\section{Spin texture of Rashba and warped Dirac surface states}
\label{app:texture}

\subsection{Hamiltonian, conventions and result}

A surface state with in-plane wave vector $\mathbf k=k(\cos\varphi,\sin\varphi,0)$ is described by a two-component spinor. The $z$ axis is the outward surface normal, and the $x$ axis is perpendicular to a mirror plane of the surface. The Hamiltonian at fixed $\mathbf k$ is
\begin{equation}
H(\mathbf k)=\frac{\hbar^2k^2}{2m}+\alpha\,(k_x\sigma_y-k_y\sigma_x)+\lambda k^3\cos(3\varphi)\,\sigma_z ,
\label{eq:H}
\end{equation}
with effective mass $m>0$, Rashba parameter $\alpha>0$, real warping parameter $\lambda$ and Pauli matrices $\sigma_i$. Energies are counted from the crossing point at $k=0$. With the abbreviations
\begin{equation}
\varepsilon=\frac{\hbar^2k^2}{2m},\qquad w=\lambda k^3\cos 3\varphi,\qquad \hat{\mathbf t}=\hat{\mathbf z}\times\hat{\mathbf k}=(-\sin\varphi,\cos\varphi,0),
\end{equation}
the Hamiltonian reads
\begin{equation}
H=\varepsilon+\mathbf b\cdot\boldsymbol\sigma,\qquad \mathbf b=\alpha k\,\hat{\mathbf t}+w\,\hat{\mathbf z}.
\label{eq:b}
\end{equation}
The vector $\mathbf b$ has the dimension of an energy and acts on the spin like a magnetic field that depends on $\mathbf k$. Its length is
\begin{equation}
\Delta=|\mathbf b|=\sqrt{\alpha^2k^2+\lambda^2k^6\cos^2 3\varphi}.
\end{equation}

The form of $\mathbf b$ respects the symmetries of a surface with a threefold axis. A rotation by $2\pi/3$ turns $\hat{\mathbf t}$ together with $\mathbf k$ and leaves $\cos3\varphi$ unchanged. The mirror operation $x\to-x$ reverses $k_x$ and, because spin is an axial vector, reverses $\sigma_y$ and $\sigma_z$; the products $k_x\sigma_y$, $k_y\sigma_x$ and $\cos(3\varphi)\,\sigma_z$ are invariant. Time reversal changes the sign of $\mathbf k$ and of $\boldsymbol\sigma$, and $\mathbf b(-\mathbf k)=-\mathbf b(\mathbf k)$ keeps $H$ invariant.

The spin polarization is the dimensionless vector $\mathbf P=\langle\boldsymbol\sigma\rangle$; the spin angular momentum is $\hbar\mathbf P/2$. The result to be derived, for $k>0$, is
\begin{equation}
E_\pm=\frac{\hbar^2k^2}{2m}\pm\Delta,\qquad
\mathbf P_\pm=\pm\frac{\alpha k\,\hat{\mathbf t}+\lambda k^3\cos(3\varphi)\,\hat{\mathbf z}}{\Delta}.
\label{eq:result}
\end{equation}
The branches are split by $2\Delta$. The in-plane part of the spin is perpendicular to $\mathbf k$, and the out-of-plane part is $P_{z,\pm}=\pm\lambda k^3\cos(3\varphi)/\Delta$. For $\lambda=0$ the lower branch has its minimum on a ring of radius $k_R$ at the energy $-E_R$, where
\begin{equation}
k_R=\frac{m\alpha}{\hbar^2},\qquad E_R=\frac{\hbar^2k_R^2}{2m}=\frac{m\alpha^2}{2\hbar^2}.
\label{eq:kR}
\end{equation}

\subsection{First derivation: explicit spinors}

In the basis of spin up and spin down along $z$, the in-plane combination is
\begin{equation}
\hat{\mathbf t}\cdot\boldsymbol\sigma=\begin{pmatrix}0&-i e^{-i\varphi}\\ i e^{i\varphi}&0\end{pmatrix},
\end{equation}
so that
\begin{equation}
H=\begin{pmatrix}\varepsilon+w&-i\alpha k\,e^{-i\varphi}\\ i\alpha k\,e^{i\varphi}&\varepsilon-w\end{pmatrix}.
\label{eq:matrix}
\end{equation}
The product of the two off-diagonal elements is $\alpha^2k^2$. The secular equation is therefore
\begin{equation}
(\varepsilon-E)^2-w^2-\alpha^2k^2=0,
\end{equation}
and its roots are $E_\pm=\varepsilon\pm\Delta$.

For the eigenvectors, let the angle $\vartheta$ be defined by
\begin{equation}
\cos\vartheta=\frac{w}{\Delta},\qquad \sin\vartheta=\frac{\alpha k}{\Delta},\qquad 0<\vartheta<\pi .
\end{equation}
The range follows from $\alpha k>0$. The normalized spinors
\begin{equation}
u_+=\begin{pmatrix}\cos\frac{\vartheta}{2}\\[2pt] i e^{i\varphi}\sin\frac{\vartheta}{2}\end{pmatrix},\qquad
u_-=\begin{pmatrix}\sin\frac{\vartheta}{2}\\[2pt] -i e^{i\varphi}\cos\frac{\vartheta}{2}\end{pmatrix}
\label{eq:spinors}
\end{equation}
solve the eigenvalue problem. For $u_+$ the two rows of $(H-\varepsilon)u_+$ are
\begin{align}
\Delta\left(\cos\vartheta\cos\tfrac{\vartheta}{2}+\sin\vartheta\sin\tfrac{\vartheta}{2}\right)&=\Delta\cos\tfrac{\vartheta}{2},\\
i e^{i\varphi}\Delta\left(\sin\vartheta\cos\tfrac{\vartheta}{2}-\cos\vartheta\sin\tfrac{\vartheta}{2}\right)&=i e^{i\varphi}\Delta\sin\tfrac{\vartheta}{2},
\end{align}
which is $\Delta u_+$. For $u_-$ they are
\begin{align}
\Delta\left(\cos\vartheta\sin\tfrac{\vartheta}{2}-\sin\vartheta\cos\tfrac{\vartheta}{2}\right)&=-\Delta\sin\tfrac{\vartheta}{2},\\
i e^{i\varphi}\Delta\left(\sin\vartheta\sin\tfrac{\vartheta}{2}+\cos\vartheta\cos\tfrac{\vartheta}{2}\right)&=i e^{i\varphi}\Delta\cos\tfrac{\vartheta}{2},
\end{align}
which is $-\Delta u_-$.

A normalized spinor with components $p$ and $q$ has the polarization
\begin{equation}
P_x=2\,\mathrm{Re}(p^*q),\qquad P_y=2\,\mathrm{Im}(p^*q),\qquad P_z=|p|^2-|q|^2 .
\end{equation}
For $u_+$ the product is $2p^*q=i e^{i\varphi}\sin\vartheta$, and for $u_-$ it is $-i e^{i\varphi}\sin\vartheta$. The real and imaginary parts of $i e^{i\varphi}$ are $-\sin\varphi$ and $\cos\varphi$, the components of $\hat{\mathbf t}$. The differences of the squared moduli are $\cos\vartheta$ and $-\cos\vartheta$. Hence
\begin{equation}
\mathbf P_\pm=\pm\left(\sin\vartheta\,\hat{\mathbf t}+\cos\vartheta\,\hat{\mathbf z}\right),
\end{equation}
and inserting the definition of $\vartheta$ gives the polarization in Eq.~\eqref{eq:result}.

For $\lambda=0$ the energies are $E_\pm=\hbar^2k^2/2m\pm\alpha k$ with $k\ge0$. The slope of the upper branch, $\hbar^2k/m+\alpha$, is positive, so its minimum is the crossing point. The slope of the lower branch vanishes where
\begin{equation}
\frac{\hbar^2k}{m}-\alpha=0,\qquad\text{that is, at}\qquad k=\frac{m\alpha}{\hbar^2}=k_R .
\end{equation}
The second derivative $\hbar^2/m$ is positive, and the stationary point is a minimum. Since $\alpha=\hbar^2k_R/m$, the energy there is
\begin{equation}
E_-(k_R)=\frac{\hbar^2k_R^2}{2m}-\frac{\hbar^2k_R^2}{m}=-E_R .
\end{equation}

\subsection{Second derivation: precession and a completed square}

This route finds the polarization first and the energy afterwards, without an eigenvector or a secular equation. The commutation rules of the Pauli matrices, $[\sigma_x,\sigma_y]=2i\sigma_z$ and cyclic permutations, turn the Heisenberg equation for the spin at fixed $\mathbf k$ into
\begin{equation}
\frac{d\boldsymbol\sigma}{dt}=\frac{i}{\hbar}[H,\boldsymbol\sigma]=\frac{2}{\hbar}\,\mathbf b\times\boldsymbol\sigma .
\label{eq:prec}
\end{equation}
The scalar $\varepsilon$ commutes with $\boldsymbol\sigma$ and drops out. The expectation value obeys $d\mathbf P/dt=(2/\hbar)\,\mathbf b\times\mathbf P$: the polarization precesses about $\mathbf b$.

In a stationary state every expectation value is constant in time, so
\begin{equation}
\mathbf b\times\mathbf P=0 .
\end{equation}
Because $\alpha k>0$, the vector $\mathbf b$ is nonzero, and $\mathbf P$ is parallel or antiparallel to it. The length of $\mathbf P$ follows from the density matrix of a pure spin state,
\begin{equation}
\rho=\tfrac12\left(1+\mathbf P\cdot\boldsymbol\sigma\right),\qquad \rho^2=\rho .
\end{equation}
The trace of $\rho^2$ is $(1+|\mathbf P|^2)/2$ and the trace of $\rho$ is 1, which gives $|\mathbf P|=1$. Therefore
\begin{equation}
\mathbf P=\eta\,\frac{\mathbf b}{\Delta},\qquad \eta=\pm1 .
\end{equation}

The energy is the expectation value of Eq.~\eqref{eq:b},
\begin{equation}
E=\varepsilon+\mathbf b\cdot\mathbf P=\varepsilon+\eta\Delta .
\end{equation}
Both signs occur. The Hermitian $2\times2$ Hamiltonian has two orthogonal stationary states, and their energies add up to its trace, $2\varepsilon$. Two equal signs would give $2\varepsilon\pm2\Delta$, which differs from the trace because $\Delta>0$. The polarization thus points along $\mathbf b$ in the upper branch and against it in the lower one, as Eq.~\eqref{eq:result} states.

For $\lambda=0$ the offset follows from an operator identity. Consider a straight line through $k=0$ with fixed direction $\hat{\mathbf n}$ and let $\mathbf k=q\hat{\mathbf n}$, where $q$ takes both signs. The matrix $\sigma_t=(\hat{\mathbf z}\times\hat{\mathbf n})\cdot\boldsymbol\sigma$ is the same along the whole line, and $\sigma_t^2=1$. The Hamiltonian on the line is
\begin{equation}
H=\frac{\hbar^2q^2}{2m}+\alpha q\,\sigma_t .
\end{equation}
For any constant $\kappa$,
\begin{equation}
\frac{\hbar^2}{2m}(q+\kappa\sigma_t)^2=\frac{\hbar^2q^2}{2m}+\frac{\hbar^2\kappa}{m}\,q\,\sigma_t+\frac{\hbar^2\kappa^2}{2m}.
\end{equation}
The linear terms agree if $\kappa=m\alpha/\hbar^2=k_R$, and then
\begin{equation}
H=\frac{\hbar^2}{2m}(q+k_R\sigma_t)^2-E_R .
\label{eq:square}
\end{equation}
Since $\sigma_t$ commutes with $H$, it can be replaced by its eigenvalue $\tau=\pm1$:
\begin{equation}
E_\tau(q)=\frac{\hbar^2(q+\tau k_R)^2}{2m}-E_R .
\end{equation}
These are two parabolas of equal curvature, one for each spin direction. Their minima lie at $q=-\tau k_R$, a distance $2k_R$ apart, and both have the energy $-E_R$. Each parabola keeps its spin as $q$ passes through zero, whereas the energy-ordered branch label is $\tau\,\mathrm{sign}(q)$ and changes there.

\subsection{What each route assumes}

Both routes assume that the surface state at each $\mathbf k$ is a single doublet, that $\boldsymbol\sigma$ acts as the spin operator on it, and that $\alpha k>0$. At $k=0$ the vector $\mathbf b$ vanishes, the two states are degenerate, and the Hamiltonian singles out no spin direction.

The first route assumes in addition a chosen spin basis and the explicit form of the matrix in Eq.~\eqref{eq:matrix}. It uses no time evolution. Its calculation of the offset needs a differentiable band energy. If $\varepsilon(k)$ is not parabolic, the same step gives $d\varepsilon/dk=\alpha$ as the condition for a stationary point of the lower branch at $k>0$.

The second route assumes unitary time evolution at fixed $\mathbf k$ and a pure spin state. The first assumption gives the direction of $\mathbf P$ and the second its length. Its calculation of the offset needs a parabolic band with finite $m$ and a spin matrix that stays the same along the line, because Eq.~\eqref{eq:square} rests on both.

The scalar term $\varepsilon$ does not enter the polarization in either route. A warped Dirac state is obtained by dropping this term and writing $\alpha=\hbar v$ with a velocity $v$. Its energies are $\pm\Delta$, and its spin texture is that of Eq.~\eqref{eq:result}. The lengths and energies of Eq.~\eqref{eq:kR} have no counterpart there, since they require a finite mass. The contour at energy $E>0$ obeys
\begin{equation}
\alpha^2k^2+\lambda^2k^6\cos^23\varphi=E^2 .
\end{equation}
The left side grows with $k$ and with $\cos^23\varphi$. For $\lambda\neq0$ the radius is therefore largest, $k=E/\alpha$, where $\cos3\varphi=0$, and smallest where $|\cos3\varphi|=1$.

Neither route treats the photoemission step. If the transition operator multiplies both spin components by the same amplitude, normalization removes this factor and the photoelectron carries the polarization $\mathbf P_\pm$. If it multiplies the up and down components by different amplitudes $c_1$ and $c_2$, a state with $\lambda=0$, for which $|p|^2=|q|^2=1/2$, yields
\begin{equation}
P_z^{\mathrm{out}}=\frac{|c_1|^2-|c_2|^2}{|c_1|^2+|c_2|^2}.
\end{equation}
An out-of-plane photoelectron spin is then possible without warping.

\subsection{Evaluation for a model of the Au(111) surface}

The model uses an assumed Rashba parameter $\alpha=0.33$~eV\,\AA{} and an assumed mass $m=0.25\,m_e$, with $m_e$ the free-electron mass. Equation~\eqref{eq:kR} gives $k_R=0.108$~nm$^{-1}$ and $E_R=1.79$~meV.

With an assumed warping parameter $\lambda=2$~eV\,\AA$^3$, the state at $k=1.5$~nm$^{-1}$ and $\varphi=0$ has a splitting $2\Delta=99.9$~meV. In the upper branch the in-plane polarization is $0.991$ and $P_z=0.135$, so the spin is tilted out of the plane by $7.77^\circ$. The sign of $P_z$ reverses when $\varphi$ increases by $\pi/3$. Along $|\cos3\varphi|=1$ the ratio $|P_z|/|P_t|$, with $P_t=\mathbf P\cdot\hat{\mathbf t}$, is $\lambda k^2/\alpha$ and reaches 1 at $k=\sqrt{\alpha/\lambda}=4.06$~nm$^{-1}$.

The polarization components $P_t$ and $P_z$ of the upper branch are plotted against $k$ at $\varphi=0$, with $\alpha=0.33$~eV\,\AA{} and $\lambda=2$~eV\,\AA$^3$ held fixed. The spin lies almost in the plane at small $k$ and turns towards the surface normal as $k$ grows. The two curves cross at $k=\sqrt{\alpha/\lambda}$, beyond which the out-of-plane component is the larger one.

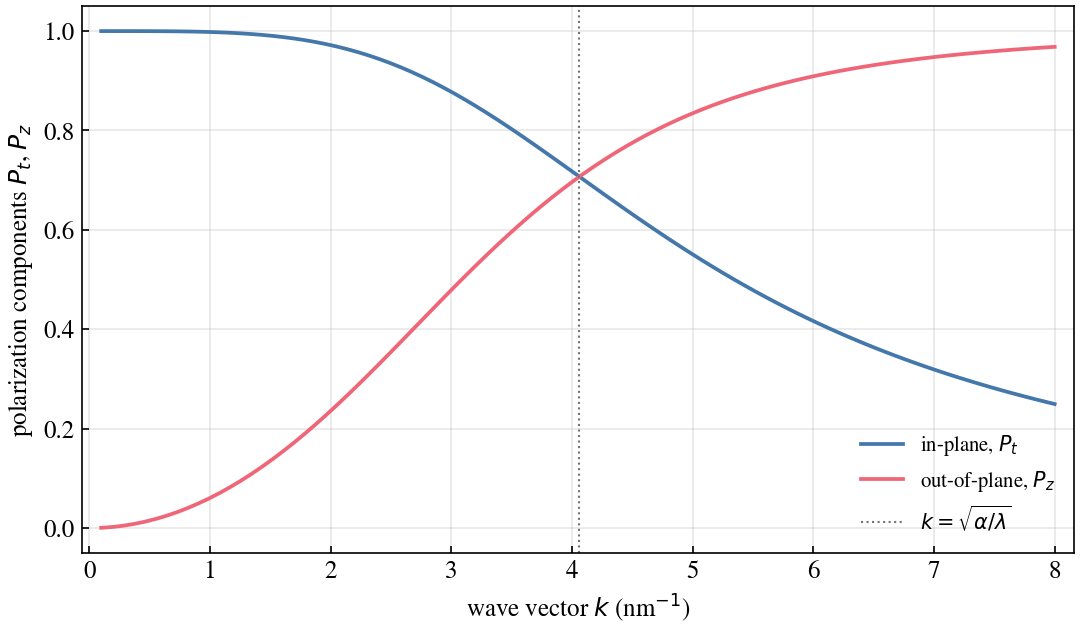

On the mirror line $\varphi=\pi/2$ the warping term vanishes, and the spin of the upper branch points along $-\hat{\mathbf x}$. With the Fermi level at an energy $E_F>0$ above the crossing, the two branches meet it at
\begin{equation}
k_\pm=\sqrt{k_R^2+\frac{2mE_F}{\hbar^2}}\mp k_R,\qquad k_--k_+=2k_R .
\label{eq:kF}
\end{equation}
For an assumed $E_F=0.4$~eV these are $k_+=1.52$~nm$^{-1}$ and $k_-=1.73$~nm$^{-1}$.

The emission angle $\theta$ from the surface normal follows from conservation of energy and of the in-plane momentum, with the photon momentum set to zero and no surface reciprocal lattice vector added:
\begin{equation}
\sin\theta_\pm=\frac{\hbar k_\pm}{\sqrt{2m_e(h\nu-\Phi)}} .
\end{equation}
Here $h\nu$ is the photon energy and $\Phi$ the work function. The compiled value for Au(111) listed by Patra (2017) is $\Phi=5.33$~eV. At $h\nu=20$~eV the model gives $\theta_+=4.43^\circ$ and $\theta_-=5.06^\circ$, and the two oppositely polarized branches are separated by $0.634^\circ$.